# Additivity and order-blindness of ultrathin high-k stacks

**Result.** To first order in thickness, a stack of isotropic layers on a substrate of permittivity $\varepsilon_s$ changes the ellipsometric ratio $\rho$ through one complex length,

$$J=\sum_j d_j\,\frac{(\varepsilon_s-\varepsilon_j)(\varepsilon_j-1)}{\varepsilon_j},\qquad J=\int_0^d\frac{(\varepsilon_s-\varepsilon)(\varepsilon-1)}{\varepsilon}\,dz\ \text{ for a graded film.}$$

Exchanging layers leaves the first-order change of $\rho$ as it is. The difference between the two orders starts, in general, at second order, and I derive its coefficient below.

## Premises and conventions

- The incident medium is vacuum. Light of vacuum wavelength $\lambda$ arrives at angle $\theta$ from the normal, with $0<\theta<90^\circ$. I write $k_0=2\pi/\lambda$, $C=\cos\theta$ and $S=\sin\theta$.
- All media are linear, local, isotropic and nonmagnetic, with flat parallel interfaces. The film occupies $0<z<d$, and the substrate fills $z>d$.
- Fields vary as $e^{i(k_0Sx-\omega t)}$, so an absorbing medium has $\operatorname{Im}\varepsilon>0$.
- In the film, $|\varepsilon|$ and $1/|\varepsilon|$ stay below fixed bounds as $d\to0$.
- In the substrate, $q=\sqrt{\varepsilon_s-S^2}$ is the root of the wave that travels or decays away from the film. No wave returns from below.
- I use $\rho=r_p/r_s=\tan\Psi\,e^{i\Delta}$. The sign of $r_p$ is that of the magnetic-field ratio, so the bare substrate has $r_p=(\varepsilon_sC-q)/(\varepsilon_sC+q)$.
- I require $\varepsilon_s\neq0$, $\varepsilon_s\neq1$ and $D\equiv\varepsilon_sC^2-S^2\neq0$. For an absorbing substrate the last condition holds by itself, because $\operatorname{Im}D=C^2\operatorname{Im}\varepsilon_s>0$.

## One equation for both polarisations

With $Z_0=\sqrt{\mu_0/\varepsilon_0}$, I choose two continuous tangential fields for each polarisation:

- s: $u=E_y$ and $v=-Z_0H_x$;
- p: $u=Z_0H_y$ and $v=E_x$.

Maxwell's curl equations, after elimination of the $z$ components, become

$$u'=ik_0\,a\,v,\qquad v'=ik_0\,b\,u,$$

where the prime means $d/dz$ and

$$\text{s: } a=1,\ b=\varepsilon-S^2;\qquad \text{p: } a=\varepsilon,\ b=1-\frac{S^2}{\varepsilon}.$$

For s, the term $-S^2$ comes from $H_z$. For p, the term $-S^2/\varepsilon$ comes from $E_z$. In both cases $ab=\varepsilon-S^2$.

Now I take the ratio $Y=v/u$. Its derivative is $v'/u-vu'/u^2$, hence

$$Y'=ik_0 f(Y),\qquad f(Y)=b-aY^2 .$$

In the substrate $u\propto e^{ik_0qz}$, so $v=qu/a$. The starting value at $z=d$ is therefore

$$Y_b=q\ \text{(s)},\qquad Y_b=\frac{q}{\varepsilon_s}\ \text{(p)}.$$

Since $u\neq0$ in the substrate wave and $u$ changes by a relative amount of order $k_0d$ across the film, $Y$ is finite throughout a sufficiently thin film.

In vacuum $a=1$ for both polarisations. An incident wave of unit amplitude and a reflected wave of amplitude $r$ give $u(0)=1+r$ and $v(0)=C(1-r)$. Therefore

$$r=\frac{C-Y(0)}{C+Y(0)} .$$

## First-order change of $Y$

Integration from the substrate upward gives

$$Y(z)=Y_b-ik_0\int_z^d f(z',Y(z'))\,dz' .$$

The function $f$ is bounded near $Y_b$, so $Y-Y_b=O(k_0d)$ inside the film. It is also smooth in $Y$. Replacing $Y$ by $Y_b$ under the integral therefore changes the result by $O((k_0d)^2)$:

$$\delta Y\equiv Y(0)-Y_b=-ik_0\int_0^d f(Y_b)\,dz+O((k_0d)^2).$$

The two integrands are

$$f_s=\varepsilon-S^2-(\varepsilon_s-S^2)=\varepsilon-\varepsilon_s,$$

$$f_p=1-\frac{S^2}{\varepsilon}-\frac{\varepsilon(\varepsilon_s-S^2)}{\varepsilon_s^2}.$$

Each depends on the local permittivity and not on depth itself. This is where the order of the layers drops out.

## From $Y$ to $\rho$

Differentiating the reflection formula gives

$$\frac{d\ln r}{dY}=-\frac1{C-Y}-\frac1{C+Y}=-\frac{2C}{C^2-Y^2}.$$

At the bare substrate the denominators are

$$\text{s: } C^2-Y_b^2=1-\varepsilon_s,$$

$$\text{p: } C^2-Y_b^2=1-S^2-\frac{\varepsilon_s-S^2}{\varepsilon_s^2}=\frac{(\varepsilon_s-1)D}{\varepsilon_s^2}.$$

To verify the second factorisation, I use $D=\varepsilon_s-S^2(\varepsilon_s+1)$. Then $(\varepsilon_s-1)D=\varepsilon_s^2-\varepsilon_s-S^2(\varepsilon_s^2-1)$, which is $\varepsilon_s^2$ times the middle expression.

The stated conditions make both denominators nonzero, so both logarithms can be expanded. With $\rho_0$ for the bare substrate,

$$\ln\frac{\rho}{\rho_0}=2ik_0C\int_0^d\left[\frac{\varepsilon_s^2f_p}{(\varepsilon_s-1)D}+\frac{f_s}{\varepsilon_s-1}\right]dz+O((k_0d)^2).$$

Over the common denominator $(\varepsilon_s-1)D$, the numerator is

$$N=\varepsilon_s^2-\frac{S^2\varepsilon_s^2}{\varepsilon}-\varepsilon(\varepsilon_s-S^2)+(\varepsilon-\varepsilon_s)\left[\varepsilon_s-S^2(\varepsilon_s+1)\right].$$

The terms without $S^2$ are $\varepsilon_s^2-\varepsilon\varepsilon_s+\varepsilon\varepsilon_s-\varepsilon_s^2=0$. The rest is

$$N=S^2\left[-\frac{\varepsilon_s^2}{\varepsilon}+\varepsilon+(\varepsilon_s-\varepsilon)(\varepsilon_s+1)\right]$$

$$\phantom{N}=S^2\varepsilon_s\left[\varepsilon_s+1-\varepsilon-\frac{\varepsilon_s}{\varepsilon}\right]=S^2\varepsilon_s\frac{(\varepsilon_s-\varepsilon)(\varepsilon-1)}{\varepsilon}.$$

This proves

$$\boxed{\ \ln\frac{\rho}{\rho_0}=KJ+O((k_0d)^2),\qquad K=\frac{2ik_0\,C S^2\varepsilon_s}{(\varepsilon_s-1)(\varepsilon_sC^2-S^2)}\ }$$

Equivalently, $\rho=\rho_0(1+KJ)+O((k_0d)^2)$. For uniform layers the integral becomes the sum stated at the beginning.

## What follows from $J$

**Additivity.** Each layer contributes its own term to $J$, evaluated with the same $\varepsilon_s$. The permittivities of its neighbours do not enter that term.

**Order-blindness.** Any permutation of layers leaves the sum unchanged. Reversing a graded profile leaves the integral unchanged. For a linear grade between positive real end values $\varepsilon_1\neq\varepsilon_2$, integration gives

$$J=d\left[\varepsilon_s+1-\frac{\varepsilon_1+\varepsilon_2}{2}-\varepsilon_s\frac{\ln(\varepsilon_2/\varepsilon_1)}{\varepsilon_2-\varepsilon_1}\right],$$

which is symmetric in the two end values.

**Angle.** The angle enters $K$ but not $J$. At one wavelength, further angles therefore return the same $J$ at this order.

**Thicknesses without an order.** Suppose that the substrate absorbs and that two layers have known, real, unequal permittivities $\varepsilon_A,\varepsilon_B$, neither equal to 0 or 1. Define

$$X=\sum_j d_j\left(1-\frac1{\varepsilon_j}\right),\qquad W=\sum_j d_j(\varepsilon_j-1).$$

Then $J=\varepsilon_sX-W$. The imaginary part gives $X=\operatorname{Im}J/\operatorname{Im}\varepsilon_s$, and the real part gives $W=X\operatorname{Re}\varepsilon_s-\operatorname{Re}J$. Since $W-\varepsilon_BX=d_A(1-1/\varepsilon_A)(\varepsilon_A-\varepsilon_B)$,

$$d_A=\frac{W-\varepsilon_BX}{(\varepsilon_A-\varepsilon_B)(1-1/\varepsilon_A)},$$

and $d_B$ follows by exchanging the labels. A known $J$ thus fixes both thicknesses, yet carries no information about which layer is on top.

## The first term that sees the order

Let A lie above B, and put $\tau_j=-ik_0d_j$. Going upward through B, the Taylor expansion of the solution is

$$Y_1=Y_b+\tau_Bf_B+\tfrac12\tau_B^2\dot f_Bf_B+O(k_0^3d^3),$$

where the dot means $d/dY$ and all functions are evaluated at $Y_b$. Going on through A and expanding $f_A(Y_1)$ gives

$$Y_{AB}=Y_b+\tau_Af_A+\tau_Bf_B+\tfrac12\left(\tau_A^2\dot f_Af_A+\tau_B^2\dot f_Bf_B\right)+\tau_A\tau_B\dot f_Af_B+O(k_0^3d^3).$$

The cross term alone changes when the layers are exchanged. With $\dot f_j=-2a_jY_b$ and $\tau_A\tau_B=-k_0^2d_Ad_B$,

$$Y_{AB}-Y_{BA}=2k_0^2d_Ad_BY_b(a_Ab_B-a_Bb_A)+O(k_0^3d^3).$$

The $Y_b^2$ parts of $f_A$ and $f_B$ have cancelled. The remaining brackets are

$$\text{s: } a_Ab_B-a_Bb_A=\varepsilon_B-\varepsilon_A,$$

$$\text{p: } a_Ab_B-a_Bb_A=(\varepsilon_A-\varepsilon_B)\left[1-S^2\left(\frac1{\varepsilon_A}+\frac1{\varepsilon_B}\right)\right].$$

In $\ln r$ there is also a term quadratic in $\delta Y$. At second order it contains the first-order $\delta Y$, which is the same for both sequences, so it cancels in the difference. Multiplying by $d\ln r/dY$ and subtracting s from p gives

$$\ln\frac{\rho_{AB}}{\rho_{BA}}=\frac{4k_0^2d_Ad_BCq(\varepsilon_A-\varepsilon_B)}{\varepsilon_s-1}\left\{1-\frac{\varepsilon_s}{D}\left[1-S^2\left(\frac1{\varepsilon_A}+\frac1{\varepsilon_B}\right)\right]\right\}+O(k_0^3d^3).$$

Inserting $D=\varepsilon_s-S^2(\varepsilon_s+1)$ in the braces removes the terms without $S^2$ and leaves

$$\boxed{\ \ln\frac{\rho_{AB}}{\rho_{BA}}=\frac{4k_0^2d_Ad_B\,CS^2q(\varepsilon_A-\varepsilon_B)\left[\varepsilon_s\left(\frac1{\varepsilon_A}+\frac1{\varepsilon_B}-1\right)-1\right]}{(\varepsilon_s-1)D}+O(k_0^3d^3)\ }$$

The order becomes visible at second order unless a factor of this coefficient vanishes.

**A check by burial.** Let $\varepsilon_A=\varepsilon_s$. In the sequence AB, layer B is buried under a thickness $d_A$ of substrate material. In BA, layer A merges with the substrate. A small deviation from $Y_b$ travelling upward through A obeys $d(\delta Y)/dt=2ik_0q\,\delta Y$, where $t$ is the distance travelled, because $a_sY_b=q$ for both polarisations. Burial therefore multiplies the first-order response $KJ_B$ by $e^{2ik_0qd_A}$, and the second-order difference must be $2ik_0qd_A\,KJ_B$. The boxed expression gives this product when $\varepsilon_A=\varepsilon_s$.

## The finite-thickness formula for comparison

In a uniform layer the matrix of the linear system squares to $\kappa^2=ab=\varepsilon-S^2$ times the unit matrix. Its exponential therefore reduces to a cosine and a sine. With $\phi=k_0\kappa d_j$, a value $Y$ at the bottom of the layer becomes at its top

$$Y_{\text{top}}=\frac{Y\cos\phi-i(b/\kappa)\sin\phi}{\cos\phi-i(a/\kappa)Y\sin\phi}.$$

Applying this map to the lower layer and then to the upper one gives $\rho$ without an expansion in thickness.

## Numerical illustration: a ZrO₂/Al₂O₃-type dielectric on a TiN-type electrode

I take a model of this capacitor stack, with layer A in the role of ZrO₂ and layer B in the role of Al₂O₃. The permittivities at the chosen wavelength are assumed: 4.8 for A, 3.0 for B, and for the electrode a real part of −5 and an imaginary part of 6. The results belong to this model. The given conditions are $\lambda$ = 633 nm, $\theta$ = 70°, $d_A$ = 2 nm and $d_B$ = 1 nm.

The sum over both layers has a real part of −20.9 nm and an imaginary part of 13.5 nm. Since $\ln\rho=\ln\tan\Psi+i\Delta$, the real part of $\ln(\rho/\rho_0)$ is the change of $\ln\tan\Psi$, and the imaginary part is the change of $\Delta$ in radians. Both are counted from the bare electrode:

| Calculation | Change of $\ln\tan\Psi$ | Change of $\Delta$ (degrees) |
|---|---|---|
| First order, either sequence | 0.018324 | 4.7114 |
| Finite thickness, A above B | 0.018617 | 4.5902 |
| Finite thickness, B above A | 0.018522 | 4.5765 |

For the exchange itself, the second-order formula gives $\Delta_{AB}-\Delta_{BA}$ = 0.0150°, and the finite-thickness calculation gives 0.0136°. In magnitude, the finite-thickness value of $\ln(\rho_{AB}/\rho_{BA})$ is less than one hundredth of the first-order response $KJ$. In this model the stack as a whole changes $\rho$ at first order, while the sequence of its two oxides enters through the much smaller exchange term.

The change of $\Delta$ produced by the whole stack is compared with the difference $\Delta_{AB}-\Delta_{BA}$ produced by exchanging its layers, as the total thickness varies at fixed $d_A/d_B$ = 2, $\lambda$ = 633 nm, $\theta$ = 70° and the permittivities above. On the logarithmic axes the exchange difference lies far below the stack's response and rises twice as steeply, so the sequence fades faster than the stack itself as the film gets thinner. Towards small thickness each finite-thickness curve merges with its leading-order line.

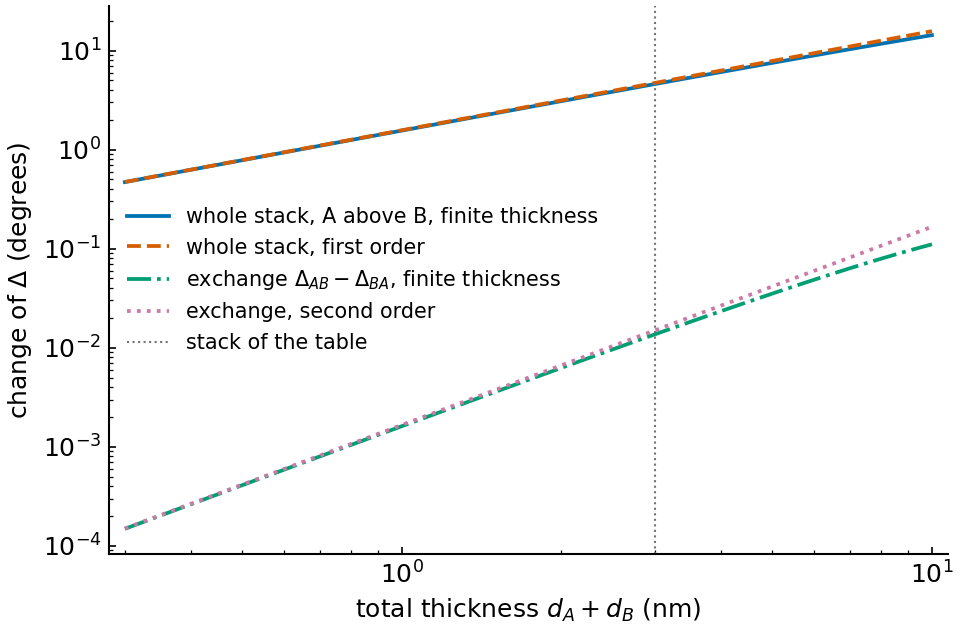

